# Appendix. The Logan–Wolynes localisation threshold for vibrational energy flow

## A.1 State space and self-energy

Vibrational energy placed in one zero-order state either remains partly in that state or is redistributed through anharmonic couplings. The boundary between the two cases is derived here from the imaginary part of the self-energy.

Let $|j\rangle$ be a product of oscillator states, labelled by its occupation numbers and called a site of the state space. Its energy $\varepsilon_j$ includes the diagonal anharmonicity. The remaining anharmonic terms couple pairs of sites:

$$
H=\sum_j \varepsilon_j\,|j\rangle\langle j|+\sum_{(jk)}\Big(V_{jk}\,|j\rangle\langle k|+V_{jk}^{*}\,|k\rangle\langle j|\Big). \tag{A1}
$$

**Premise 1 (Cayley tree).** The coupled pairs form a tree without closed loops. Its root $|0\rangle$ is the initially prepared, or bright, state. Every site is coupled to $K$ sites of the next generation, and the number of generations is infinite.

Take $z=E+i\eta$ with $\eta>0$; the limit $\eta\to0$ is taken after that of the infinite tree. Let $G_j(z)$ be the diagonal element at $j$ of the resolvent $(z-H)^{-1}$ of the subtree made of $j$ and all its descendants. Write $\psi_j=G_j$ and $\psi_k$ for the elements of the $j$th column of that resolvent at $j$ and at its daughters $k$. The row of the resolvent equation that belongs to $j$ is

$$
(z-\varepsilon_j)\,\psi_j-\sum_{k=1}^{K}V_{jk}\,\psi_k=1 .
$$

Removing $j$ separates the subtrees of its daughters from one another. Each of them is therefore driven by the single source $V_{jk}^{*}\psi_j$ at its own top site, so that $\psi_k=G_kV_{jk}^{*}\psi_j$. Substitution gives

$$
G_j=\frac{1}{z-\varepsilon_j-S_j},\qquad S_j=\sum_{k=1}^{K}|V_{jk}|^2\,G_k . \tag{A2}
$$

Split the self-energy as $S_j=X_j-i\Delta_j$, and define the shifted detuning $x_j=E-\varepsilon_j-X_j$. Then $1/G_j=x_j+i(\eta+\Delta_j)$, and the imaginary part of (A2) is

$$
\Delta_j=\sum_{k=1}^{K}\frac{|V_{jk}|^2\,(\eta+\Delta_k)}{x_k^2+(\eta+\Delta_k)^2}. \tag{A3}
$$

With this sign convention $\Delta_j$ is non-negative and has the meaning of a half-width in energy.

## A.2 Dilution factor and redistribution rate

Suppose that $E$ is an eigenvalue whose eigenstate contains the bright state with weight $\sigma$. This weight, the fraction of the bright state's intensity carried by the line at $E$, is called the dilution factor. The pole of $G_0$ gives $G_0(E+i\eta)\to\sigma/(i\eta)$ as $\eta\to0$. Comparing the imaginary part of the reciprocal with $\eta+\Delta_0$ yields

$$
\sigma=\lim_{\eta\to0}\frac{1}{1+\Delta_0/\eta}. \tag{A4}
$$

By Wiener's theorem the long-time average of the survival probability $|\langle0|e^{-iH\tau/\hbar}|0\rangle|^2$ is the sum of the squared weights of all discrete lines. It is therefore at least $\sigma^2$. If $\Delta_0$ vanishes in proportion to $\eta$, then $\sigma>0$ and the molecule keeps a finite memory of the initial state. This is what is meant by localised flow.

If instead $\Delta_0$ stays finite as $\eta\to0$, then $\sigma=0$ and the flow is called extended. To assign a rate in this case, we take $S_0$ as constant across the line. Then $G_0$ has a single pole at $\varepsilon_0+X_0-i\Delta_0$, the survival amplitude decays as $e^{-\Delta_0\tau/\hbar}$, and the survival probability decays at the rate

$$
k_0=\frac{2\Delta_0}{\hbar}. \tag{A5}
$$

Both observables are thus fixed by the behaviour of $\Delta_0$ as $\eta\to0$.

## A.3 Statistical premises

**Premise 2 (couplings).** The moduli $|V_{jk}|$ are positive, independent and identically distributed, with a finite fourth moment. Angular brackets denote ensemble averages.

**Premise 3 (detunings).** The real parts of the self-energies are absorbed into the detunings $x_k$. These are treated as independent of one another and of the couplings, and as uniformly distributed over a window of width $W$ centred on zero. The probability density of one detuning is $\rho_{\rm loc}=1/W$. The local density of directly coupled states, per unit energy, is

$$
n=K\rho_{\rm loc}.
$$

The value of $\Delta_0$ at the energy of a line is given the same distribution as $\Delta_j$ at a fixed energy.

**Premise 4 (many neighbours).** The limit $K\to\infty$, $W\to\infty$ is taken at fixed $n$.

**Premise 5 (self-consistency).** On the right of (A3), every $\Delta_k$ is replaced by one typical value $\Delta_{\rm t}$. The left side remains a random variable, and its typical value is required to equal $\Delta_{\rm t}$. The meaning of "typical" is fixed in Section A.5.

With the abbreviation $w=\eta+\Delta_{\rm t}$, and with the site index dropped, (A3) becomes

$$
\Delta=w\,y,\qquad y=\sum_{k=1}^{K}\frac{|V_k|^2}{x_k^2+w^2}. \tag{A6}
$$

## A.4 Distribution of the imaginary self-energy

The terms of $y$ are independent, so its Laplace transform is the $K$th power of the transform of one term. For $t>0$,

$$
\langle e^{-ty}\rangle=\left[1-\frac{n}{K}\int_{-W/2}^{W/2}\Big\langle1-e^{-t|V|^2/(x^2+w^2)}\Big\rangle\,dx\right]^{K}, \tag{A7}
$$

where $1/W=n/K$ has been used. The integrand is bounded by both $1$ and $t\langle|V|^2\rangle/x^2$, so the integral converges as $W\to\infty$. Premise 4 then turns the power into an exponential:

$$
\langle e^{-ty}\rangle=e^{-\Phi(t,w)},\qquad
\Phi(t,w)=n\int_{-\infty}^{\infty}\Big\langle1-e^{-t|V|^2/(x^2+w^2)}\Big\rangle\,dx . \tag{A8}
$$

The integrand shows that $\Phi$ is continuous, strictly increasing in $t$ and strictly decreasing in $w$.

For $w>0$, the expansion of $-\Phi$ in powers of $t$ generates the cumulants of $y$. The first two require the integrals $\int dx/(x^2+w^2)=\pi/w$ and $\int dx/(x^2+w^2)^2=\pi/(2w^3)$. Multiplying by $w$ and $w^2$ respectively gives

$$
\langle\Delta\rangle=\pi n\langle|V|^2\rangle\equiv\Delta_{\rm GR},\qquad
\operatorname{Var}\Delta=\frac{\pi n\langle|V|^4\rangle}{2w}. \tag{A9}
$$

The mean is the golden-rule half-width, whatever the value of $w$.

As $w\to0$, $\Phi(t,w)$ increases to $\Phi(t,0)$ by monotone convergence. To evaluate this limit, put $a=\sqrt t\,|V|$, substitute $u=a/|x|$ and integrate by parts:

$$
\int_{-\infty}^{\infty}\big(1-e^{-a^2/x^2}\big)\,dx
=2a\int_0^\infty\frac{1-e^{-u^2}}{u^2}\,du
=4a\int_0^\infty e^{-u^2}du=2\sqrt\pi\,a .
$$

The result is linear in $|V|$, so the average brings in the mean modulus of the coupling:

$$
\Phi(t,0)=2g\sqrt{\pi t},\qquad g=K\langle|V|\rangle\rho_{\rm loc}. \tag{A10}
$$

The standard integral $\int_0^\infty y^{-3/2}e^{-A/y-ty}\,dy=\sqrt{\pi/A}\;e^{-2\sqrt{At}}$, with $A=\pi g^2$, inverts the transform. In the limit $w\to0$, $y$ therefore has the Lévy density

$$
P(y)=g\,y^{-3/2}\,e^{-\pi g^2/y}. \tag{A11}
$$

Its logarithmic derivative is $-3/(2y)+\pi g^2/y^2$, which changes sign once. The most probable value of $y$ is thus

$$
y_{\rm mp}=\frac{2\pi}{3}g^2=\frac{2\pi}{3}\big(K\langle|V|\rangle\rho_{\rm loc}\big)^2\equiv T . \tag{A12}
$$

In terms of this parameter, $\Phi(t,0)=\sqrt{6tT}$.

## A.5 The typical value

Because $y$ has a proper limiting distribution, $\Delta=wy$ tends to zero in probability as $w\to0$, although its mean stays at $\Delta_{\rm GR}$. The mean therefore cannot distinguish localised from extended flow. The Logan–Wolynes closure uses the most probable value instead, which by (A12) is $Tw$ when $w\to0$.

To continue this closure to finite $w$, we define the typical value through the Laplace transform:

$$
\big\langle e^{-\lambda\Delta/\Delta_{\rm t}}\big\rangle=e^{-\lambda},
$$

with a constant $\lambda>0$. For a positive random variable the left side rises continuously from $0$ to $1$ as $\Delta_{\rm t}$ increases, so the definition gives one value. For a sharp distribution it returns the position of the peak, for every $\lambda$.

For the Lévy law, (A10) turns the definition into $2g\sqrt{\pi\lambda w/\Delta_{\rm t}}=\lambda$, or $\Delta_{\rm t}=4\pi g^2w/\lambda$. This equals the most probable value $2\pi g^2w/3$ when $\lambda=6$. We adopt that value as part of Premise 5. The typical value then coincides with the most probable value both for the Lévy law and for a sharp distribution. The coefficient $2\pi/3$ of the threshold, and the form of the rate between these two limits, belong to this choice of closure.

Setting $t=6w/\Delta_{\rm t}$ in (A8) gives the self-consistency equation

$$
\Phi\!\left(6\Big[1+\frac{\eta}{\Delta_{\rm t}}\Big],\;\eta+\Delta_{\rm t}\right)=6 . \tag{A13}
$$

As $\Delta_{\rm t}$ grows at fixed $\eta>0$, the first argument falls and the second rises, so the left side decreases strictly. It diverges as $\Delta_{\rm t}\to0$, because the integrand of (A8) then tends to $1$ at every $x$. It tends to zero as $\Delta_{\rm t}\to\infty$, because $1-e^{-u}\le u$ bounds it by $6\Delta_{\rm GR}/\Delta_{\rm t}$. Equation (A13) thus has one solution for each $\eta>0$.

## A.6 The threshold

**The case $T<1$.** Since $\Phi(t,w)\le\sqrt{6tT}$, (A13) implies $T(1+\eta/\Delta_{\rm t})\ge1$, that is, $\Delta_{\rm t}\le\eta T/(1-T)$. Hence $w\to0$ with $\eta$, and $\Phi(t,w)$ tends to the increasing function $\sqrt{6tT}$. The value of $t$ at which $\Phi=6$ then tends to $6/T$. To leading order in $\eta$ this says $\Delta_{\rm t}=T(\eta+\Delta_{\rm t})$, so that

$$
\lim_{\eta\to0}\frac{\Delta_{\rm t}}{\eta}=\frac{T}{1-T},\qquad
\lim_{\eta\to0}\frac{w}{\eta}=\frac{1}{1-T}. \tag{A14}
$$

The typical width vanishes in proportion to $\eta$. The first ratio is the sum $T+T^2+\dots$ obtained by iterating $\Delta_{\rm t}=T(\eta+\Delta_{\rm t})$ from zero, with one further term for each generation of the tree.

**The case $T>1$.** The function $\Phi(6,w)$ decreases strictly from $6\sqrt T$ at $w=0$ to zero at large $w$. The equation

$$
\Phi(6,\Delta_*)=6 \tag{A15}
$$

therefore has one positive root $\Delta_*$ when $T>1$, and none when $T\le1$. The first argument in (A13) exceeds $6$, so its solution obeys $\Phi(6,w)<6$, which means $w>\Delta_*$. For $T>1$ it follows that $\Delta_{\rm t}>\Delta_*-\eta$ stays finite and $\eta/\Delta_{\rm t}\to0$. Equation (A13) then reduces to (A15), and $\Delta_{\rm t}\to\Delta_*$.

The two cases meet at the Logan–Wolynes threshold,

$$
\boxed{\,T=\frac{2\pi}{3}\big(K\langle|V|\rangle\rho_{\rm loc}\big)^2=1\,} \tag{A16}
$$

which holds under Premises 1–5. The density that enters is $K\rho_{\rm loc}$, the density of the states coupled directly to a given state.

## A.7 Below threshold: the dilution factor

By (A6) and (A14), the ratio $\xi=\Delta_0/\eta$ tends to $y/(1-T)$. Dividing a variable with the density (A11) by a constant gives the same density with $g^2$ divided by that constant. Thus $\xi$ follows (A11) with $g$ replaced by $\gamma$, where

$$
\gamma^2=\frac{g^2}{1-T}=\frac{3T}{2\pi(1-T)} .
$$

Equation (A4) gives $\xi=(1-\sigma)/\sigma$ and $|d\xi/d\sigma|=\sigma^{-2}$. The dilution factor therefore has the density

$$
P(\sigma)=\frac{\gamma}{\sigma^{1/2}(1-\sigma)^{3/2}}\exp\!\left(-\frac{\pi\gamma^2\sigma}{1-\sigma}\right),\qquad 0<\sigma<1 . \tag{A17}
$$

Since $\xi$ is finite with probability one, $\sigma$ is positive with probability one, and the flow is localised.

For the mean, write $1/(1+\xi)=\int_0^\infty e^{-t(1+\xi)}dt$ and use $\langle e^{-t\xi}\rangle=e^{-2b\sqrt t}$, with $b=\sqrt\pi\,\gamma$. Substituting $t=u^2$ and completing the square gives

$$
\langle\sigma\rangle=\int_0^\infty2u\,e^{-u^2-2bu}\,du
=1-\sqrt\pi\,b\,e^{b^2}\operatorname{erfc}b,\qquad b^2=\frac{3T}{2(1-T)} . \tag{A18}
$$

The integral equals $1$ at $T=0$ and decreases as $b$ grows. For large $b$, rescaling $u$ by $1/b$ shows that it approaches $1/(2b^2)$. Hence $\langle\sigma\rangle\simeq(1-T)/3$ as $T\to1$ from below: the mean dilution factor vanishes linearly at the threshold.

## A.8 Above threshold: the rate and its golden-rule limit

For $T>1$, (A5) assigns the typical redistribution rate $k=2\Delta_*/\hbar$. Because $\Phi(6,w)$ is continuous and strictly decreasing, with $\Phi(6,0)=6\sqrt T$, the root $\Delta_*$ tends to zero as $T\to1$ from above. The rate therefore sets in continuously.

To find its behaviour at large $T$, apply the inequalities $u-u^2/2\le1-e^{-u}\le u$ to (A15), with $u=6|V|^2/(x^2+\Delta_*^2)$. The two integrals that led to (A9) give

$$
\frac{6\pi n\langle|V|^2\rangle}{\Delta_*}-\frac{9\pi n\langle|V|^4\rangle}{\Delta_*^3}\;\le\;6\;\le\;\frac{6\pi n\langle|V|^2\rangle}{\Delta_*}.
$$

Multiplying by $\Delta_*/(6\Delta_{\rm GR})$ yields

$$
1-\frac{3\langle|V|^4\rangle}{2\langle|V|^2\rangle\,\Delta_*^2}\;\le\;\frac{\Delta_*}{\Delta_{\rm GR}}\;\le\;1 . \tag{A19}
$$

Now let $T\to\infty$ by increasing $n$ at a fixed distribution of couplings. A change of the energy unit makes this equivalent to increasing all couplings by a common factor at fixed $n$. The ratio $\Phi(6,w)/n$ is a positive, decreasing function of $w$ that does not depend on $n$, and at $w=\Delta_*$ it equals $6/n$. Hence $\Delta_*\to\infty$, and the lower bound in (A19) tends to $1$. The ratio $k/k_{\rm GR}$ therefore tends to $1$, where

$$
k_{\rm GR}=\frac{2\Delta_{\rm GR}}{\hbar}=\frac{2\pi}{\hbar}\,\langle|V|^2\rangle\,K\rho_{\rm loc}. \tag{A20}
$$

This is the golden rule with the local density of coupled states, and by (A19) it is also an upper bound on $k$. According to (A9), the relative variance of $\Delta$ is $\langle|V|^4\rangle/(2\pi n\Delta_*\langle|V|^2\rangle^2)$, which vanishes in the same limit. The rates of individual bright states thus concentrate at $k_{\rm GR}$.

## A.9 A coupling distribution with a closed solution

Let $|V|^2$ be exponentially distributed with mean $V_{\rm rms}^2$, so that $\langle|V|\rangle=\tfrac12\sqrt\pi\,V_{\rm rms}$. For any $s>0$,

$$
\big\langle1-e^{-s|V|^2}\big\rangle=\frac{sV_{\rm rms}^2}{1+sV_{\rm rms}^2}.
$$

With $s=t/(x^2+w^2)$, (A8) and (A12) become

$$
\Phi(t,w)=n\int_{-\infty}^{\infty}\frac{tV_{\rm rms}^2\,dx}{x^2+w^2+tV_{\rm rms}^2}
=\frac{\pi n\,tV_{\rm rms}^2}{\sqrt{w^2+tV_{\rm rms}^2}},\qquad
T=\frac{\pi^2}{6}\,n^2V_{\rm rms}^2 . \tag{A21}
$$

Equation (A15) now reads $\Delta_*^2+6V_{\rm rms}^2=\Delta_{\rm GR}^2$. Since $\Delta_{\rm GR}^2=6TV_{\rm rms}^2$, the rate is

$$
k=k_{\rm GR}\sqrt{1-\frac1T},\qquad T>1 . \tag{A22}
$$

It rises as $(T-1)^{1/2}$ at the threshold and approaches the golden rule from below.

For this distribution, Premise 4 can also be lifted. The integral in (A7) is an arctangent, and the condition $\langle e^{-6y}\rangle=e^{-6}$ at $\eta=0$ becomes

$$
\frac{12V_{\rm rms}^2}{W\Lambda}\arctan\frac{W}{2\Lambda}=1-e^{-6/K},\qquad \Lambda^2=\Delta_*^2+6V_{\rm rms}^2 . \tag{A23}
$$

This replaces (A15) at finite $K$, with the threshold located at $\Delta_*=0$.

## A.10 Illustration: a model of acetylene bending overtones

Take the bright state to be an overtone with $N$ quanta in a bending mode of acetylene. All parameters below are assumed, and the results are those of the model. Energies are quoted as wavenumbers, that is, divided by $hc$.

Each state is assumed to couple to $K$ = 50 others, whose detunings fill an assumed window $W$ = 200 cm$^{-1}$. The local density is then $n$ = 0.250 states per cm$^{-1}$. The couplings are taken to be quartic. A quartic term contains four ladder operators, each contributing the square root of an occupation number. We model this by the distribution of Section A.9 with $V_{\rm rms}=\kappa N^2$ on every bond of the tree, with an assumed $\kappa$ = 0.02 cm$^{-1}$.

Equation (A21) then gives

$$
T=\left(\frac{N}{N_{\rm c}}\right)^4,\qquad N_{\rm c}=\left(\frac{\sqrt6\,W}{\pi K\kappa}\right)^{1/2}.
$$

The threshold lies at $N_{\rm c}$ = 12.49, where $V_{\rm rms}$ = 3.12 cm$^{-1}$. The table lists the mean dilution factor from (A18), the rate from (A22) and the golden-rule rate from (A20).

| $N$ | $V_{\rm rms}$ (cm$^{-1}$) | $T$ | $\langle\sigma\rangle$ | $k$ (s$^{-1}$) | $k_{\rm GR}$ (s$^{-1}$) |
|---|---|---|---|---|---|
| 6 | 0.720 | 0.0533 | 0.618 | 0 | 1.53 × 10¹¹ |
| 8 | 1.28 | 0.168 | 0.423 | 0 | 4.85 × 10¹¹ |
| 10 | 2 | 0.411 | 0.236 | 0 | 1.18 × 10¹² |
| 12 | 2.88 | 0.853 | 0.0497 | 0 | 2.45 × 10¹² |
| 14 | 3.92 | 1.58 | 0 | 2.75 × 10¹² | 4.55 × 10¹² |
| 16 | 5.12 | 2.70 | 0 | 6.15 × 10¹² | 7.76 × 10¹² |

Keeping $K$ finite through (A23) moves the threshold to $N_{\rm c}$ = 12.42 and lowers the rate at $N$ = 16 to 5.48 × 10¹² s$^{-1}$. In both treatments the overtones of the model are localised up to $N=12$, although the golden rule assigns each of them a finite rate, and energy flow sets in at $N=13$. In the limit of many neighbours the rate has reached the fraction 0.606 of the golden-rule value at $N$ = 14, and the fraction 0.793 at $N$ = 16.

The mean dilution factor $\langle\sigma\rangle$ from (A18) and the relative rate $k/k_{\rm GR}$ from (A22) are plotted against $N$, treated as continuous, in the limit of many neighbours with $n$ = 0.250 states per cm$^{-1}$ and $\kappa$ = 0.02 cm$^{-1}$. The dilution factor falls as $N$ grows and vanishes linearly at $N_{\rm c}$ = 12.49, where $T=1$. The rate is zero up to that point, then sets in as a square root and approaches the golden-rule value from below.

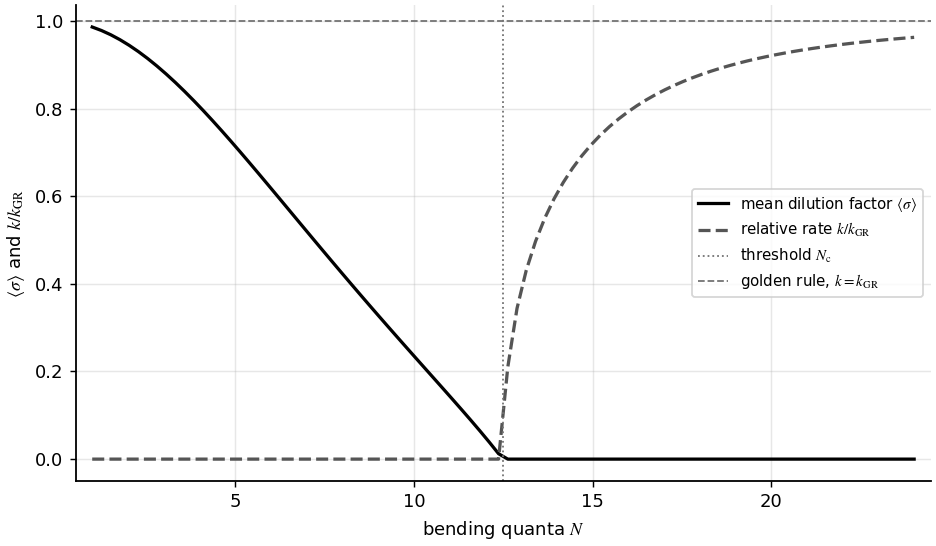

